You are writing a test for a program that computes the oscillator strengths of a free chromium atom, $3d^54s^1$, with independent electrons in a fixed local-spin-density potential (exchange only). The program adds up all strengths that leave the six valence electrons, at all photon energies. Your test must predict that sum to within 0.2, using as few orbital pairs as possible.

For each electron alone, the strengths to all other orbitals add up to one, with downward transitions counted as negative. The Pauli principle blocks the drops into the full core. Each blocked pair therefore raises the valence sum above 6 by

$$\Delta T=\tfrac23(\varepsilon_v-\varepsilon_c)\sum|\langle c|\mathbf r|v\rangle|^2,$$

where $v$ is the valence orbital, $c$ the core orbital and $\varepsilon$ their energies. Which pairs do you keep?

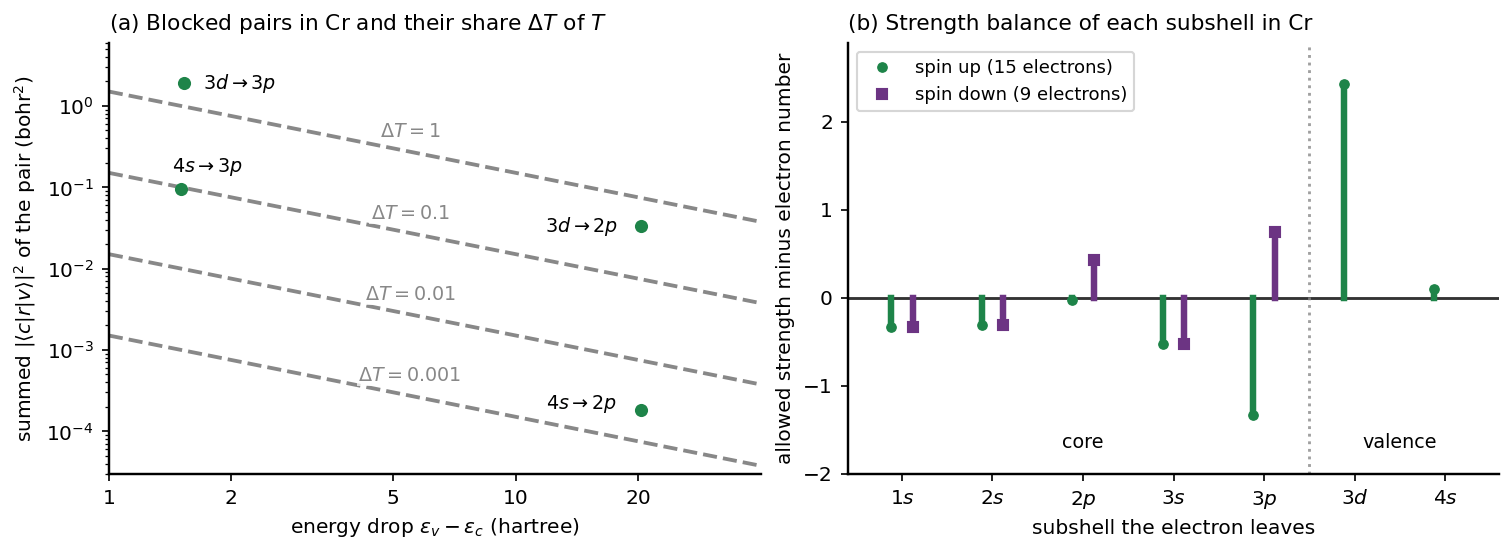

**Ranking the pairs.** In panel (a), every point on a dashed line contributes the same $\Delta T$, so rank the points by the lines, not by height. The point far above the top line must stay.

Now compare $3d\to2p$ with $4s\to3p$. The first lies lower by a factor of about 3, but its energy drop is about 13 times larger. It contributes

$$\Delta T\approx\tfrac23\times20\times0.033\approx0.44,$$

more than twice the whole allowance. It must stay too.

**Choice.** Keep $3d\to3p$ and $3d\to2p$, and drop both $4s$ pairs.

**Margin.** The green $4s$ stem in panel (b) shows the error directly: it is the excess strength of the $4s$ electron, which is exactly what you left out. Its height uses up about half of the allowance. In panel (a), nearly all of this error comes from the $4s$ point that sits close to a dashed line.

**A check from the core side.** What the valence shell gains, the core loses. A spin-up $2p$ electron finds $3d$ and $4s$ full, while a spin-down one finds them empty. Their other blocked transitions have nearly the same total strength, so the gap between the green and purple markers at $2p$ measures the strength lost to the valence shell. Read it off and compare it with the 0.44 above.

**When the choice changes.**

- **Looser than about 0.55:** $3d\to3p$ alone is enough.
- **Between about 0.1 and 0.55:** the two $3d$ pairs are enough.
- **Tighter than about 0.1:** add $4s\to3p$. What then remains is only about 0.002.

That last remainder matters only for testing the program's arithmetic. Adding a local correlation potential to the model moves the valence sum by about 0.03, over ten times as much as the $4s\to2p$ pair.